\section{Stress birefringence of a thermal oxide film}

\subsection{Film, conventions and model values}

A dry SiO$_2$ film on silicon is modelled as a transparent, nonmagnetic, linearly elastic layer. In its stress-free reference state it is isotropic, with refractive index $n$. The $z$ axis is the film normal, and $x$ and $y$ lie in the plane of the film. The stress is equal and biaxial, and the free surface carries no load:
\begin{equation}
\sigma_{xx}=\sigma_{yy}=s,\qquad \sigma_{zz}=0,\qquad \sigma_{xy}=\sigma_{yz}=\sigma_{zx}=0 .
\label{eq:stress}
\end{equation}
Tension is positive, so compression means $s<0$. The normal strains $e_i$ are measured from the stress-free state and are positive for elongation.

The principal indices are $n_\parallel$, for electric displacement in the film plane, and $n_z$, for electric displacement along the normal. The optical response is described by the inverse squared index $B_i=1/n_i^2$. The strain-optic coefficients $p_{11}$ and $p_{12}$ are defined by
\begin{equation}
\Delta B_i=p_{11}e_i+p_{12}\sum_{j\neq i}e_j ,
\label{eq:pockels}
\end{equation}
where $\Delta B_i=B_i-1/n^2$. Strains and index changes are kept to first order.

The film is under a compression of 0.3 GPa, so $s=-$0.3 GPa. The other material parameters are assumed values of the model: Young's modulus $E=$ 70 GPa, Poisson's ratio $\nu=$ 0.17, index $n=$ 1.46, and strain-optic coefficients $p_{11}=$ 0.12 and $p_{12}=$ 0.27. All optical parameters refer to a vacuum wavelength of 633 nm. The numerical results below are therefore results for this model film.

\subsection{An incorrect attempt}

\textbf{The following derivation is wrong and ends with the wrong sign.}

Hooke's law with the stresses \eqref{eq:stress} gives the in-plane strain $e_\parallel$ and the normal strain $e_z$:
\begin{equation}
e_\parallel=\frac{(1-\nu)s}{E},\qquad e_z=-\frac{2\nu s}{E}.
\label{eq:strain}
\end{equation}
Subtracting the two forms of \eqref{eq:pockels} gives
\begin{equation}
\Delta B_\parallel-\Delta B_z=(p_{11}-p_{12})(e_\parallel-e_z)
=(p_{11}-p_{12})\frac{(1+\nu)s}{E}.
\label{eq:Bdiff}
\end{equation}
Since $B=1/n^2$, a change in index is related to a change in $B$ by the factor $n^3/2$. The attempt therefore writes
\begin{equation}
\Delta n_i=\frac{n^3}{2}\,\Delta B_i
\qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
and concludes that
\begin{equation}
n_\parallel-n_z=\frac{n^3}{2}(p_{11}-p_{12})\frac{(1+\nu)s}{E}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
For the model film this gives $n_\parallel-n_z=$ 0.00117. The attempt thus assigns the larger index to polarization in the film plane.

\subsection{The symptom}

The definition $B=1/n^2$ is a decreasing function of $n$ for positive $n$. Of two polarizations, the one with the larger $B$ must therefore have the smaller index. The attempt violates this ordering.

In the model film $p_{11}-p_{12}$ and $s$ are both negative. Equation \eqref{eq:Bdiff} then makes $\Delta B_\parallel-\Delta B_z$ positive, with the value 7.52 × 10⁻⁴. Hence $B_\parallel>B_z$, which requires $n_\parallel<n_z$. Equation \eqref{eq:wrong} says the opposite.

The contradiction can also be displayed by a return calculation. Equation \eqref{eq:slip} gives the attempted indices $n+n^3\Delta B_\parallel/2$ and $n+n^3\Delta B_z/2$. Inserting them into $1/n_i^2$ and subtracting gives
\begin{equation}
\frac{1}{\left(n+n^3\Delta B_\parallel/2\right)^2}
-\frac{1}{\left(n+n^3\Delta B_z/2\right)^2}
=-(\Delta B_\parallel-\Delta B_z)
\label{eq:return}
\end{equation}
to first order. Evaluated without expansion, the left side is −7.55 × 10⁻⁴ for the model film. The calculation started from a positive difference and returned a negative one.

Three simpler checks do not reveal the fault. Equation \eqref{eq:wrong} has the correct dimension, vanishes at $s=0$, and vanishes when $p_{11}=p_{12}$. Reversing the sign of the right side leaves all three properties unchanged.

\subsection{The faulty line}

The fault is in \eqref{eq:slip}. Differentiating $B=n^{-2}$ gives
\begin{equation}
dB=-\frac{2}{n^3}\,dn,
\end{equation}
and therefore
\begin{equation}
\Delta n_i=-\frac{n^3}{2}\,\Delta B_i
\label{eq:correctconversion}
\end{equation}
to first order. The attempt retained the magnitude of the derivative and lost its minus sign. The strains \eqref{eq:strain} and the difference \eqref{eq:Bdiff} are correct.

\subsection{The mended derivation}

The two polarizations are now followed separately, so that the sign of each index change can be inspected. For polarization along $x$, one transverse strain is $e_\parallel$ and the other is $e_z$. Equations \eqref{eq:pockels} and \eqref{eq:strain} give
\begin{align}
\Delta B_\parallel
&=p_{11}e_\parallel+p_{12}(e_\parallel+e_z)\notag\\
&=\frac{s}{E}\left[(1-\nu)p_{11}+(1-3\nu)p_{12}\right].
\label{eq:Bpar}
\end{align}
The same expression holds for polarization along $y$. For polarization along the normal, both transverse strains are $e_\parallel$, so
\begin{align}
\Delta B_z
&=p_{11}e_z+2p_{12}e_\parallel\notag\\
&=\frac{s}{E}\left[2(1-\nu)p_{12}-2\nu p_{11}\right].
\label{eq:Bz}
\end{align}
The conversion \eqref{eq:correctconversion} then yields
\begin{align}
n_\parallel-n
&=-\frac{n^3s}{2E}\left[(1-\nu)p_{11}+(1-3\nu)p_{12}\right],
\label{eq:npar}\\
n_z-n
&=-\frac{n^3s}{2E}\left[2(1-\nu)p_{12}-2\nu p_{11}\right].
\label{eq:nz}
\end{align}
In the difference, the coefficient of $p_{11}$ inside the brackets is $(1-\nu)+2\nu=1+\nu$. The coefficient of $p_{12}$ is $(1-3\nu)-2(1-\nu)=-(1+\nu)$. Subtracting \eqref{eq:nz} from \eqref{eq:npar} therefore gives
\begin{equation}
\boxed{\,n_\parallel-n_z=\frac{n^3}{2}(p_{12}-p_{11})\frac{(1+\nu)s}{E}\,}.
\label{eq:result}
\end{equation}

For $p_{12}>p_{11}$ and $1+\nu>0$, the birefringence $n_\parallel-n_z$ has the sign of $s$. Compression then gives $n_z>n_\parallel$: the larger index belongs to polarization along the film normal. Tension reverses the order.

Stress $s$ runs from compression on the left to tension on the right in the plot of the index changes \eqref{eq:npar} and \eqref{eq:nz}, with $E$, $\nu$, $n$, $p_{11}$ and $p_{12}$ held at their model values. The two lines cross at $s=0$: under compression both indices rise and $n_z$ lies above $n_\parallel$, while under tension both fall and $n_z$ lies below. The vertical line marks the model film, under a compression of 0.3 GPa.

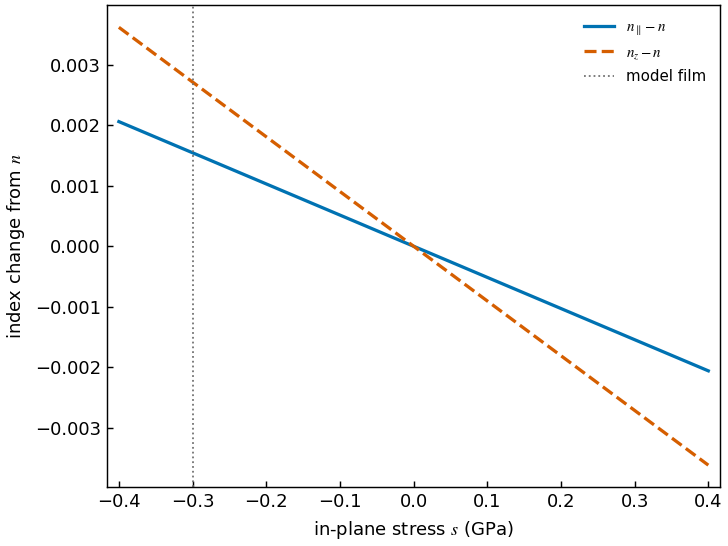

For the model film, \eqref{eq:result} gives $n_\parallel-n_z=$ −0.00117. Direct inversion of the strained values of $B_i$, without the linear conversion \eqref{eq:correctconversion}, gives
\begin{equation}
n_\parallel-n_z=
\left(\frac{1}{n^2}+\Delta B_\parallel\right)^{-1/2}
-\left(\frac{1}{n^2}+\Delta B_z\right)^{-1/2}.
\label{eq:direct}
\end{equation}
Its value is −0.00118. The two results have the same sign, and their magnitudes differ by 0.44 percent.

\subsection{Size of the error}

The wrong result \eqref{eq:wrong} is the negative of \eqref{eq:result}. Its error, defined as the wrong value minus the correct value, is
\begin{equation}
\delta=-n^3(p_{12}-p_{11})\frac{(1+\nu)s}{E}.
\end{equation}
For the compressed model film $\delta=$ 0.00234. The magnitude of this error is twice that of the birefringence itself.

The slip also reverses a stress obtained from birefringence. Solving \eqref{eq:result} for the stress gives
\begin{equation}
s=\frac{2E\,(n_\parallel-n_z)}{n^3(p_{12}-p_{11})(1+\nu)},
\end{equation}
whereas solving \eqref{eq:wrong} gives the negative of this expression. From the correct birefringence of the model film, the wrong formula infers a tension of 0.300 GPa. The stress error is 0.600 GPa.

A transmitted wave shows the same reversal as a phase difference. Let the plane of incidence be the $xz$ plane, let $k_0=2\pi/\lambda$ with vacuum wavelength $\lambda$, and let the fields vary as $\exp[i(k_xx+k_zz-\omega t)]$. A TE wave has its electric field along $y$ and obeys
\begin{equation}
k_x^2+k_z^2=n_\parallel^2k_0^2 .
\label{eq:TE}
\end{equation}
A TM wave has its magnetic field along $y$. Maxwell's equations with the principal permittivities $\varepsilon_0n_\parallel^2$ and $\varepsilon_0n_z^2$ give
\begin{equation}
\frac{k_x^2}{n_z^2}+\frac{k_z^2}{n_\parallel^2}=k_0^2 .
\label{eq:TM}
\end{equation}
Both waves share $k_x=k_0n_\parallel\sin\theta$, where $\theta$ is the angle between the TE wave vector and the normal inside the film. For one forward pass through thickness $d$, the phase difference is
\begin{align}
\phi&=(k_z^{\mathrm{TM}}-k_z^{\mathrm{TE}})d\notag\\
&=k_0dn_\parallel\left[
\sqrt{1-\frac{n_\parallel^2}{n_z^2}\sin^2\theta}-\cos\theta
\right].
\label{eq:phaseexact}
\end{align}
Expansion to first order in $n_z-n_\parallel$ gives
\begin{equation}
\phi=\frac{2\pi d}{\lambda}(n_z-n_\parallel)
\frac{\sin^2\theta}{\cos\theta}.
\label{eq:phase}
\end{equation}
At $\theta=0$ the phase difference vanishes, because both polarizations then lie in the film plane. At oblique propagation its sign distinguishes the correct result from the wrong one.

The comparison below uses \eqref{eq:phase} with $d=$ 1000 nm and $\theta=$ 45$^\circ$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Correct result\\
\hline
$n_\parallel-n$ & −0.00155 & 0.00155\\
$n_z-n$ & −0.00272 & 0.00272\\
$n_\parallel-n_z$ & 0.00117 & −0.00117\\
$\phi$ (rad) & −0.00821 & 0.00821\\
\hline
\end{tabular}
\end{center}

Every entry changes sign between the columns. In the correct column both principal indices rise under compression, and the index along the normal rises more. The TM wave consequently accumulates the larger phase in one pass. The wrong attempt makes both indices fall and assigns the larger phase to the TE wave.